# Exponential transient, unknown baseline: comments on the optimal weight and the detection limit

**The result under comment.** A capacitance record of length $T$ is

$$s(t)=A\,g(t)+B+n(t),\qquad g(t)=\exp(-e_nt),\qquad 0<t<T .$$

The emission rate $e_n$ is known; the amplitude $A$ and the constant baseline $B$ are not. The noise $n$ is stationary and white, has zero mean, and has the one-sided spectral density $N_0$. A bar denotes the mean over the record. Among all linear weights whose output ignores $B$, the best is $w=g-\bar g$, and it reaches

$$\mathrm{SNR}^2=\frac{2A^2}{N_0}\,Q,\qquad Q=\frac{1-\exp(-2e_nT)}{2e_n}-\frac{[1-\exp(-e_nT)]^2}{e_n^2T}.$$

For a uniform trap density $N_t\ll N_d$ in a one-sided junction, $|A|=CN_t/(2N_d)$, so a required signal-to-noise ratio $k$ sets the smallest detectable trap density

$$N_{t,\min}=\frac{2N_d}{C}\,k\sqrt{\frac{N_0}{2Q}} .$$

Each comment below takes one piece of this statement, poses it as a problem and solves it.

## Comment 1, on the factor 2 in front of $A^2/N_0$

**Problem.** The record is multiplied by a real weight $w(t)$ and integrated. Find the variance of the noise part of the output, $y=\int_0^T w\,n\,dt$.

**Solution.** "One-sided" means that the noise power is counted over positive frequencies: a linear operation with frequency response $\tilde w(f)$ delivers the variance $\int_0^\infty N_0|\tilde w(f)|^2df$. Here

$$\tilde w(f)=\int_0^T w(t)\exp(-2\pi i f t)\,dt .$$

Since $w$ is real, $|\tilde w(-f)|=|\tilde w(f)|$, and the integral over positive frequencies is half of the integral over all frequencies. Parseval's theorem turns the latter into a time integral:

$$\sigma_y^2=\frac{N_0}{2}\int_{-\infty}^{\infty}|\tilde w|^2df=\frac{N_0}{2}\int_0^T w^2\,dt .$$

The signal part of the output is $A\int wg\,dt$. Hence

$$\mathrm{SNR}^2=\frac{2A^2}{N_0}\,\frac{\left(\int_0^T wg\,dt\right)^2}{\int_0^T w^2dt}.$$

The 2 is the price of the one-sided convention. With a two-sided density $S=N_0/2$ the prefactor reads $A^2/S$, and the value of the ratio is unchanged. Multiplying $w$ by a constant changes nothing either, so the weight is determined only up to a factor.

## Comment 2, on "minus its mean"

**Problem.** Show that the output is independent of $B$ precisely when $\int_0^T w\,dt=0$, and find the weight of this class with the largest signal-to-noise ratio. A stationary point is not enough; the maximum must be proved.

**Solution.** The baseline contributes $B\int w\,dt$ to the output. This is the same for every $B$ if and only if $\int w\,dt=0$.

For such a weight, any constant may be subtracted from $g$ inside the signal integral. Choose the constant $\bar g$:

$$\int_0^T wg\,dt=\int_0^T w\,(g-\bar g)\,dt .$$

The Cauchy–Schwarz inequality now gives

$$\left(\int_0^T wg\,dt\right)^2\le\int_0^T w^2dt\int_0^T(g-\bar g)^2dt ,$$

with equality if and only if $w\propto g-\bar g$. This weight has zero integral, so it belongs to the class and the bound is attained. Therefore

$$\mathrm{SNR}^2_{\max}=\frac{2A^2}{N_0}\,Q,\qquad Q=\int_0^T(g-\bar g)^2dt .$$

The choice of the constant matters. Subtracting another constant $c$ from $g$ would also leave the signal integral unchanged, but the resulting bound $\int(g-c)^2dt=Q+T(\bar g-c)^2$ would be higher and no admissible weight would reach it.

## Comment 3, on the two terms of $Q$

**Problem.** Evaluate $Q$, and express the loss caused by the unknown baseline as one factor.

**Solution.** Expanding the square gives $Q=\int g^2dt-T\bar g^2$. The two integrals are

$$\int_0^Tg^2dt=\frac{1-\exp(-2e_nT)}{2e_n},\qquad T\bar g=\int_0^Tg\,dt=\frac{1-\exp(-e_nT)}{e_n},$$

and substituting them yields the stated $Q$.

If $B$ were known, it could be subtracted beforehand. The constraint on $w$ would drop out, and the same Cauchy–Schwarz argument would give $\int g^2dt$ in place of $Q$. The second term is thus the whole cost of the baseline. With $x=e_nT$ and $1-\exp(-2x)=[1-\exp(-x)][1+\exp(-x)]$, the retained fraction is

$$\eta(x)=\frac{Q}{\int_0^T g^2dt}=1-\frac{2}{x}\,\frac{1-\exp(-x)}{1+\exp(-x)}=1-\frac{\tanh(x/2)}{x/2}.$$

Two limits follow. For $x\to0$, $Q/T\to x^2/12$: a short piece of the transient is a straight line, and the part of it that resembles a baseline is lost. For $x\to\infty$, $e_nQ\to1/2$ and $\eta\to1$: the long tail measures the baseline.

## Comment 4, on what the ratio means for a fitted amplitude

**Problem.** Instead of weighting the record, fit $\alpha g(t)+\beta$ to it by least squares with both constants free. Find the standard deviation of the fitted amplitude.

**Solution.** The normal equations demand that the residual $s-\alpha g-\beta$ be orthogonal to $1$ and to $g$ over the record. The first condition gives $\beta=\bar s-\alpha\bar g$. The two conditions together make the residual orthogonal to $g-\bar g$ as well:

$$\int_0^T(g-\bar g)\,s\,dt=\alpha\int_0^T(g-\bar g)\,g\,dt=\alpha Q .$$

The fitted amplitude is therefore the output of the optimal weight, divided by $Q$. Its mean is $A$. By Comment 1, applied to the weight $(g-\bar g)/Q$, its variance is

$$\sigma_\alpha^2=\frac{N_0}{2}\,\frac{1}{Q^2}\int_0^T(g-\bar g)^2dt=\frac{N_0}{2Q}.$$

So $\mathrm{SNR}_{\max}=|A|/\sigma_\alpha$. A threshold $k$ means that the amplitude equals $k$ standard deviations of its own fit.

The matrix form leads to the same place. The normal matrix

$$M=\begin{pmatrix}\int g^2dt&\int g\,dt\\ \int g\,dt&T\end{pmatrix}$$

has determinant $TQ$, so the first diagonal element of $M^{-1}$ is $T/(TQ)=1/Q$.

## Comment 5, on the choice of record length

**Problem.** At fixed $A$ and $N_0$, answer two different questions. (a) For a given rate $e_n$, does a longer record help? (b) For a given record length $T$, which rate gives the largest signal-to-noise ratio?

**Solution.** (a) Write $Q=\int_0^Tg^2dt-\frac1T\left(\int_0^Tg\,dt\right)^2$ and differentiate with respect to $T$:

$$\frac{dQ}{dT}=g(T)^2-2g(T)\,\bar g+\bar g^2=[\bar g-g(T)]^2 .$$

Since $g$ decreases, its mean exceeds its last value, and the derivative is positive. A longer record helps at every length, and $Q$ rises towards $1/(2e_n)$.

(b) At fixed $T$ the quantity to maximise is

$$F(x)=\frac QT=\frac{1-\exp(-2x)}{2x}-\frac{[1-\exp(-x)]^2}{x^2}.$$

Differentiation and collection of terms give

$$F'(x)=\frac{\exp(-2x)}{2x^3}\,h(x),$$

$$h(x)=4(\exp x-1)^2+2x^2+5x-4x\exp x-x\exp 2x .$$

The power series of $h$ settles how many maxima there are. The coefficients of $x^0$, $x^1$ and $x^2$ vanish. For $n\ge3$ the coefficient of $x^n/n!$ is

$$2^{n-1}(8-n)-8-4n ,$$

which is zero for $n=3$, positive for $n=4$ to $7$, and negative from $n=8$ on. Hence $h(x)/x^7$ falls strictly from $+\infty$ to $-\infty$ as $x$ runs from 0 to $\infty$: the terms below $n=7$ have positive coefficients and negative powers, the term $n=7$ is constant, and all later terms are negative and grow in magnitude. So $h$ has one positive zero $x^*$, and $F$ rises before it and falls after it. Numerically,

$x^*=e_nT=$ 3.245, with $F(x^*)=$ 0.0661.

The answers do not conflict. In (a) the record grows while the transient stays the same; in (b) the transient changes within a fixed record.

## Comment 6, on $|A|=CN_t/(2N_d)$

**Problem.** A one-sided planar junction of area $S_0$ on n-type material has permittivity $\varepsilon$ and is held at a constant total potential drop $V$. Its uniform electron traps are neutral when empty and negative when filled. All traps in the depletion layer are filled at $t=0$ and then emit at the rate $e_n$ without recapture. The donors are ionised, the layer has abrupt edges, and the traps do not follow the measuring voltage. Find the amplitude, its sign, and the detection limit.

**Solution.** The space-charge density is $qN(t)$ with

$$N(t)=N_d-N_t\exp(-e_nt).$$

Integrating Poisson's equation twice gives $V=qNW^2/(2\varepsilon)$ for the layer width $W$. A small shift $dW$ of the layer edge uncovers a charge $dq=qN_eS_0\,dW$, where $N_e$ is the net density at the edge, and changes the potential drop by $dV=qN_eW\,dW/\varepsilon$. The edge density cancels, and the capacitance is $dq/dV=\varepsilon S_0/W$. With $C$ the value for empty traps,

$$C(t)=S_0\sqrt{\frac{q\varepsilon N(t)}{2V}}=C\sqrt{1-\frac{N_t}{N_d}\exp(-e_nt)} .$$

For $N_t\ll N_d$ the square root is expanded:

$$C(t)\simeq C-\frac{CN_t}{2N_d}\exp(-e_nt).$$

Thus $B=C$ and $A=-CN_t/(2N_d)$. The factor 1/2 comes from the square root. The minus sign says that the capacitance rises during emission; it drops out of $\mathrm{SNR}^2$. The next term of the expansion, relative to the one kept, is $N_t/(4N_d)$ at $t=0$.

Setting $|A|=k\sqrt{N_0/(2Q)}$ gives the stated $N_{t,\min}$. Since $C$ itself depends on the doping, it is useful to insert it:

$$N_{t,\min}=\frac{2k}{S_0}\sqrt{\frac{N_0\,N_d\,V}{q\,\varepsilon\,Q}} .$$

At fixed area, voltage and noise density, the limit falls as $\sqrt{N_d}$, not as $N_d$, because lighter doping also lowers $C$.

## Comment 7, on numbers: a high-purity germanium diode

**Problem.** A planar n-type germanium diode has $N_d=$ 10¹⁰ cm⁻³, an area of 1 cm² and a thickness of 5 mm. The total potential drop is 10 V, and one record lasts 100 ms. The model assumes an emission rate of 50 s⁻¹ and a white capacitance noise of one-sided density 10⁻⁸ pF² s, which is the same as pF²/Hz. The static dielectric constant is the compiled 300 K value 16.2 (Ioffe Institute), assumed to hold at the measuring temperature. The premises of Comment 6 apply, and the bridge is assumed to read the depletion capacitance alone. Find the trap density detectable at $k=$ 3, the cost of the unknown baseline, and the number of records needed to reach 10⁶ cm⁻³.

**Solution.** First the junction:

$$W=\sqrt{\frac{2\varepsilon V}{qN_d}},\qquad C=\frac{\varepsilon S_0}{W}.$$

These give $W=$ 1.34 mm, which is less than the thickness, and $C=$ 10.7 pF.

Next the record. With $e_nT=$ 5, the closed form gives $Q=$ 6.05 ms. The smallest detectable amplitude is

$|A|_{\min}=k\sqrt{N_0/(2Q)}=$ 0.00273 pF.

The detection limit follows:

$N_{t,\min}=2N_d|A|_{\min}/C=$ 5.09 × 10⁶ cm⁻³.

Relative to the doping this is 5.09 × 10⁻⁴. The neglected term of the square root is a fraction 1.27 × 10⁻⁴ of the amplitude, so the linear relation is consistent with the result.

The retained fraction is $\eta=$ 0.605. A known baseline would lower the limit by the factor $\sqrt\eta$, to 3.96 × 10⁶ cm⁻³.

The rate that this record length favours is $x^*/T=$ 32.5 s⁻¹. A trap emitting at that rate would have the limit 4.87 × 10⁶ cm⁻³, with the same noise and capacitance.

How does the detection limit of this diode change with the emission rate, and at which rates does the unknown baseline cost most? The plot shows $N_{t,\min}$ against $e_n$ for an unknown and for a known baseline, with the junction, the noise density, $T=$ 100 ms and $k=$ 3 held fixed. The unknown baseline costs most at low rates, where its curve climbs steeply away from the other; that curve has its minimum at $x^*/T$, and towards high rates the two curves approach each other while both rise.

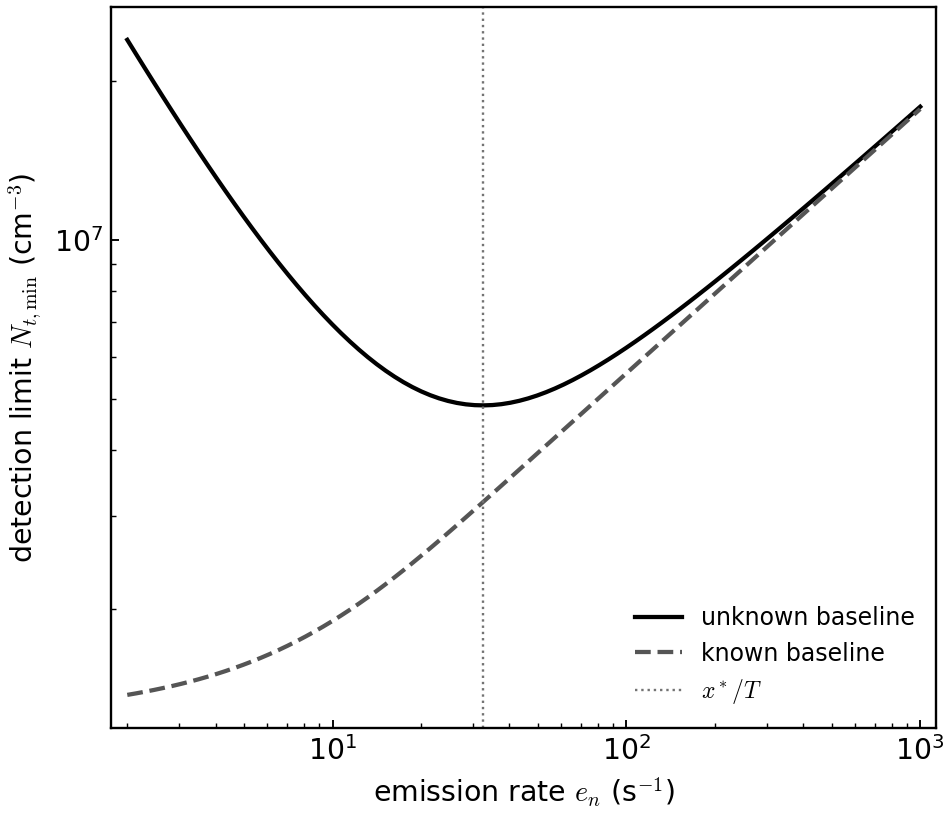

For the last question, repeat the filling pulse and average the fitted amplitudes of $m$ separate records. White noise in disjoint time intervals is uncorrelated, so the variance falls as $1/m$ and the limit as $1/\sqrt m$, even if each record has its own baseline. The condition is

$$m\ge\left(\frac{N_{t,\min}}{N_{\text{target}}}\right)^2 ,$$

and the smallest integer that meets it is $m=$ 26.

These densities belong to the model diode: they rest on the assumed noise density, emission rate and dielectric constant at the measuring temperature.